\section*{Premises and conventions}

A tunnel stack lies between silicon and a charge-storage nitride. Seen from the silicon it consists of an oxide O1 of thickness $t_1$, a nitride N1 of thickness $t_{N1}$ and an oxide O2 of thickness $t_2$. The derivation finds the oxide field from which O1 is the one layer that still presents a tunnel barrier to a hole leaving the silicon valence edge. It rests on these premises.

\begin{enumerate}
\item The layers are planar and uniform, so all quantities depend on the coordinate $x$ alone. The silicon surface is at $x=0$, and $x$ increases towards the storage nitride.
\item The stack contains no charge, neither in its layers nor at its two inner interfaces.
\item Both oxides have the relative permittivity $\varepsilon_{ox}$, and N1 has $\varepsilon_N$. Their ratio is written $r=\varepsilon_{ox}/\varepsilon_N$.
\item At zero field, the valence edge of the oxide lies $\phi_{ox}$ below that of silicon, and the valence edge of the nitride lies $\phi_N$ below it. Both hole barriers are positive energies, with $\phi_N<\phi_{ox}$. The storage nitride has the same barrier $\phi_N$ as N1. Image forces are left out.
\item The hole starts at the valence edge of the silicon surface, with no momentum parallel to the layers. Its tunnelling is described by the exponent of the Wentzel--Kramers--Brillouin (WKB) approximation, with one parabolic band of mass $m_{ox}$ in the oxides and $m_N$ in N1.
\end{enumerate}

Hole energies are counted downwards on the electron energy scale, and their zero is the valence edge at the silicon surface. A positive potential energy is then a barrier. The elementary charge $q$ is positive. The symbol $F$ denotes the $x$ component of the electric field in the oxides. The case treated is $F>0$, in which the field drives holes from the silicon towards the storage nitride.

\section*{Field and potential drop in the stack}

Gauss's law without charge states that $\varepsilon(x)E(x)$ has the same value throughout the stack. Since both oxides have the same permittivity, they share the field $F$. In N1,
\begin{equation}
\varepsilon_N E_N=\varepsilon_{ox}F
\quad\Longrightarrow\quad
E_N=rF .
\label{eq:field}
\end{equation}

The potential drop between the silicon surface and the point $x$ is the integral of the field from 0 to $x$. It is proportional to $F$ and can be written as $F\,s(x)$, where $s(x)$ is a length:
\begin{equation}
s(x)=
\begin{cases}
x, & 0<x<t_1,\\
t_1+r\,(x-t_1), & t_1<x<t_1+t_{N1},\\
t_1+r\,t_{N1}+(x-t_1-t_{N1}), & t_1+t_{N1}<x<t_1+t_{N1}+t_2 .
\end{cases}
\label{eq:s}
\end{equation}
The first line is the drop in O1. The second adds the drop in the part of N1 already crossed, where each unit of length counts with the factor $r$. The third contains the full drop in N1 and adds the part of O2 already crossed. The function $s(x)$ is continuous and increases with $x$. Its value at the entrance of O2 recurs below and receives its own symbol:
\begin{equation}
s_2=t_1+r\,t_{N1}=t_1+t_{N1}\,\frac{\varepsilon_{ox}}{\varepsilon_N}.
\label{eq:s2}
\end{equation}

\section*{Barrier profile for the hole}

A hole carries the charge $+q$, so its potential energy falls by $qF\,s(x)$ on the way to $x$. The band offset of the local material is added to this:
\begin{equation}
U(x)=\phi(x)-qF\,s(x),
\qquad
\phi(x)=
\begin{cases}
\phi_{ox} & \text{in O1 and O2},\\
\phi_N & \text{in N1}.
\end{cases}
\label{eq:U}
\end{equation}

Within each layer $\phi(x)$ is constant and $s(x)$ increases, so $U(x)$ decreases. The highest point of the barrier in a layer is therefore its entrance, the side nearer to the silicon. Inserting the entrance positions $x=0$, $x=t_1$ and $x=t_1+t_{N1}$ gives the three entrance heights
\begin{align}
A_{1}&=\phi_{ox}, \label{eq:A1}\\
A_{N}&=\phi_N-qF\,t_1, \label{eq:AN}\\
A_{2}&=\phi_{ox}-qF\,s_2 . \label{eq:A2}
\end{align}

\section*{What it means that O1 alone limits tunnelling}

The hole has energy zero. Where $U(x)>0$ it is in the forbidden gap, and its amplitude decays with the constant $\kappa=\sqrt{2mU}/\hbar$. Where $U(x)\le 0$ it has an allowed energy and the decay constant is zero. With the notation $[u]_+=u$ for $u>0$ and $[u]_+=0$ otherwise, the WKB transmission factor is $e^{-\Gamma}$ with
\begin{equation}
\Gamma=\Gamma_1+\Gamma_N+\Gamma_2,
\qquad
\Gamma_j=\frac{2\sqrt{2m_j}}{\hbar}\int_{\text{layer }j}\sqrt{[U(x)]_+}\;dx .
\label{eq:Gamma}
\end{equation}
Here $m_1=m_2=m_{ox}$. Tunnelling is limited by O1 alone when $\Gamma_N=0$ and $\Gamma_2=0$ while $\Gamma_1>0$.

Each of these statements can be read from an entrance height.

\begin{itemize}
\item If $A_j\le 0$, then $U(x)<0$ everywhere inside the layer, because $U$ decreases from its entrance. The integrand is zero and $\Gamma_j=0$.
\item If $A_j>0$, then $U(x)$ is positive over some finite distance behind the entrance, because $U$ is continuous within the layer. The integrand is positive there and nowhere negative, so $\Gamma_j>0$.
\end{itemize}

Hence $\Gamma_j=0$ if and only if $A_j\le 0$. This criterion contains no mass, so the onset field does not depend on $m_{ox}$ or $m_N$. For O1 the entrance height is $\phi_{ox}>0$ at every field, so $\Gamma_1>0$ throughout.

\section*{The onset field}

For N1, the condition $A_N\le 0$ in Eq.~\eqref{eq:AN} gives
\begin{equation}
\phi_N\le qF\,t_1
\quad\Longleftrightarrow\quad
F\ge F_N=\frac{\phi_N}{q\,t_1}.
\label{eq:FN}
\end{equation}
The drop across O1 must lower the nitride valence edge to the energy of the hole. The drop within N1 does not help, because the critical point is the entrance of N1.

For O2, the condition $A_2\le 0$ in Eq.~\eqref{eq:A2} gives
\begin{equation}
\phi_{ox}\le qF\,s_2
\quad\Longleftrightarrow\quad
F\ge F_2=\frac{\phi_{ox}}{q\left(t_1+t_{N1}\,\varepsilon_{ox}/\varepsilon_N\right)}.
\label{eq:F2}
\end{equation}
Here the drops across O1 and N1 act together against the larger barrier $\phi_{ox}$.

Both conditions must hold at once, so the larger field decides:
\begin{equation}
F^{*}=\max\left\{\frac{\phi_N}{q\,t_1},\;
\frac{\phi_{ox}}{q\left(t_1+t_{N1}\,\varepsilon_{ox}/\varepsilon_N\right)}\right\}.
\label{eq:onset}
\end{equation}
For $F\ge F^{*}$ hole tunnelling from the silicon valence edge is limited by O1 alone. For $0<F<F^{*}$ at least one of N1 and O2 adds to the exponent.

The storage nitride adds no further condition. Its valence edge at the exit of O2 lies at $\phi_N-qF(s_2+t_2)$. This is less than $A_N$, and $A_N\le 0$ for $F\ge F^{*}$. The hole therefore reaches the storage nitride at an allowed energy.

\section*{Which layer sets the onset}

The two candidates are equal when $\phi_N s_2=\phi_{ox}t_1$. Inserting Eq.~\eqref{eq:s2} and solving for the nitride thickness gives
\begin{equation}
t_{N}^{c}=\frac{\varepsilon_N}{\varepsilon_{ox}}\,
t_1\,\frac{\phi_{ox}-\phi_N}{\phi_N}.
\label{eq:tc}
\end{equation}
The field $F_2$ falls as $t_{N1}$ grows, while $F_N$ does not contain $t_{N1}$. Two regimes follow.

\begin{itemize}
\item For $t_{N1}<t_N^c$ the barrier of O2 disappears last and $F^{*}=F_2$. A thicker N1 lowers the onset field.
\item For $t_{N1}\ge t_N^c$ the onset field is $F^{*}=F_N$. A thicker N1 leaves it unchanged.
\end{itemize}

For a given $t_1$, the lowest onset field that the choice of $t_{N1}$ can give is thus $\phi_N/(q t_1)$. The thickness $t_2$ does not enter the onset in either regime, because the barrier of O2 is highest at its entrance.

\section*{The barrier that remains in O1}

At the exit of O1, still on the oxide side, the barrier height is $\phi_{ox}-qFt_1$. It reaches zero at $F=\phi_{ox}/(q t_1)$. This field is larger than $F_N$ because $\phi_{ox}>\phi_N$, and larger than $F_2$ because $s_2>t_1$. At the onset the barrier in O1 is therefore a trapezoid, and the hole tunnels through the full thickness $t_1$.

The exponents follow from one integral. In a layer with entrance height $A$, field $E$ and thickness $t$, the barrier at the depth $y$ is $A-qEy$. The function $-\tfrac{2}{3qE}[A-qEy]_+^{3/2}$ has the derivative $\sqrt{[A-qEy]_+}$ with respect to $y$, also at the point where the bracket reaches zero. Therefore
\begin{equation}
\Gamma_j=\frac{4\sqrt{2m_j}}{3\hbar qE}
\left\{[A]_+^{3/2}-[A-qEt]_+^{3/2}\right\}.
\label{eq:layer}
\end{equation}
The three layers use $E=F$, $E=rF$ and $E=F$, with the entrance heights $A_1$, $A_N$ and $A_2$.

For O1 at a field $F\le\phi_{ox}/(qt_1)$ this becomes
\begin{equation}
\Gamma_1=\frac{4\sqrt{2m_{ox}}}{3\hbar qF}
\left\{\phi_{ox}^{3/2}-(\phi_{ox}-qFt_1)^{3/2}\right\}.
\label{eq:G1}
\end{equation}

When O2 sets the onset, $qF^{*}=\phi_{ox}/s_2$. The barrier at the exit of O1 is then
\begin{equation}
\phi_{ox}-qF^{*}t_1
=\phi_{ox}\left(1-\frac{t_1}{s_2}\right)
=\phi_{ox}\,\frac{r\,t_{N1}}{s_2},
\label{eq:exit}
\end{equation}
and Eq.~\eqref{eq:G1} reduces to
\begin{equation}
\Gamma_1(F^{*})=\frac{4\sqrt{2m_{ox}\phi_{ox}}}{3\hbar}\,s_2
\left\{1-\left(\frac{r\,t_{N1}}{s_2}\right)^{3/2}\right\}.
\label{eq:G1on}
\end{equation}

The way in which O2 drops out also follows. By Eq.~\eqref{eq:F2}, its entrance height is $A_2=qs_2(F_2-F)$. Just below $F_2$ this is smaller than the drop $qFt_2$ across O2, so the second bracket in Eq.~\eqref{eq:layer} is zero:
\begin{equation}
\Gamma_2=\frac{4\sqrt{2m_{ox}}}{3\hbar qF}\,
\left[q s_2\,(F_2-F)\right]^{3/2}.
\label{eq:G2}
\end{equation}
Both $\Gamma_2$ and its slope with respect to $F$ go to zero as $F$ approaches $F_2$ from below. The contribution of O2 thus ends at $F_2$ without a jump and without a kink.

\section*{Numerical illustration}

Take a model stack with $t_1=1.3$ nm of oxide, $t_{N1}=2.5$ nm of nitride and $t_2=2.5$ nm of oxide. The material parameters are assumed: relative permittivities $\varepsilon_{ox}=3.9$ and $\varepsilon_N=7.5$, hole barriers $\phi_{ox}=4.5$ eV and $\phi_N=1.9$ eV, and a tunnelling mass of $0.5$ free-electron masses in both materials. The results are those of this model.

The permittivity ratio is $r=0.520$, and Eq.~\eqref{eq:s2} gives $s_2=2.60$ nm. The two candidate fields are
\begin{align}
F_N&=\frac{1.9\ \text{V}}{1.3\ \text{nm}}=1.46\ \text{V/nm},\\
F_2&=\frac{4.5\ \text{V}}{2.60\ \text{nm}}=1.73\ \text{V/nm}.
\end{align}
The second is larger, so O2 sets the onset:
\begin{equation}
F^{*}=1.73\ \text{V/nm}.
\end{equation}
This agrees with Eq.~\eqref{eq:tc}, which gives $t_N^c=3.42$ nm, more than the nitride thickness of the stack. At the onset the nitride field is $rF^{*}=0.900$ V/nm, and the drop across the whole stack is $F^{*}(s_2+t_2)=8.83$ V. By Eq.~\eqref{eq:exit}, the barrier at the exit of O1 is still 2.25 eV high.

Taking the larger of the two candidate fields, as in Eq.~\eqref{eq:onset}, is illustrated by plotting $F_2$ and $F_N$ against $t_{N1}$, with $t_1=1.3$ nm and the permittivities and barriers of the model held fixed. The onset field $F^{*}$ is the upper of the two curves at each thickness. It falls along $F_2$ until the curves cross at $t_N^c=3.42$ nm, and from there it stays at $F_N=1.46$ V/nm.

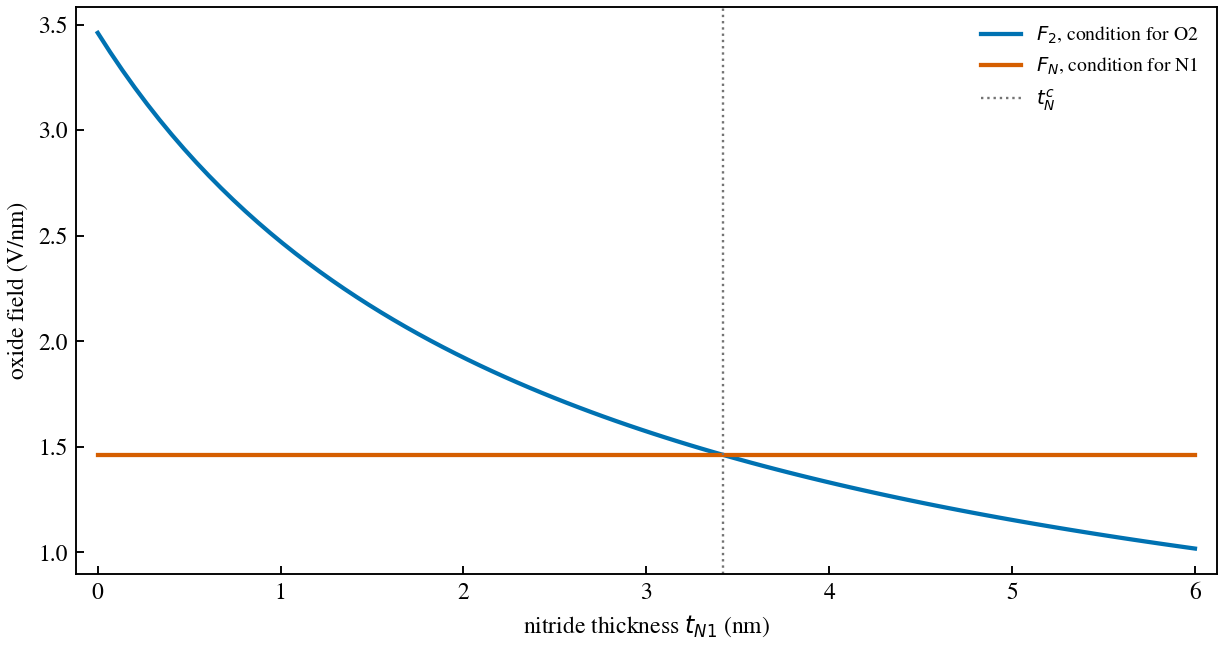

Equation~\eqref{eq:layer} gives the exponents of the three layers at the onset and at three chosen fields:

\begin{center}
\begin{tabular}{lccc}
\hline
$F$ (V/nm) & $\Gamma_1$ & $\Gamma_N$ & $\Gamma_2$\\
\hline
1.0 & 18.5 & 4.32 & 12.7\\
1.6 & 17.5 & 0 & 0.598\\
1.73 (onset) & 17.2 & 0 & 0\\
1.8 & 17.1 & 0 & 0\\
\hline
\end{tabular}
\end{center}

At 1.0 V/nm all three layers contribute, and N1 and O2 together supply 47.9 per cent of the exponent. At 1.6 V/nm the field lies between $F_N$ and $F_2$: N1 has dropped out, and O2 still contributes. From $F^{*}=1.73$ V/nm upwards the whole exponent comes from O1.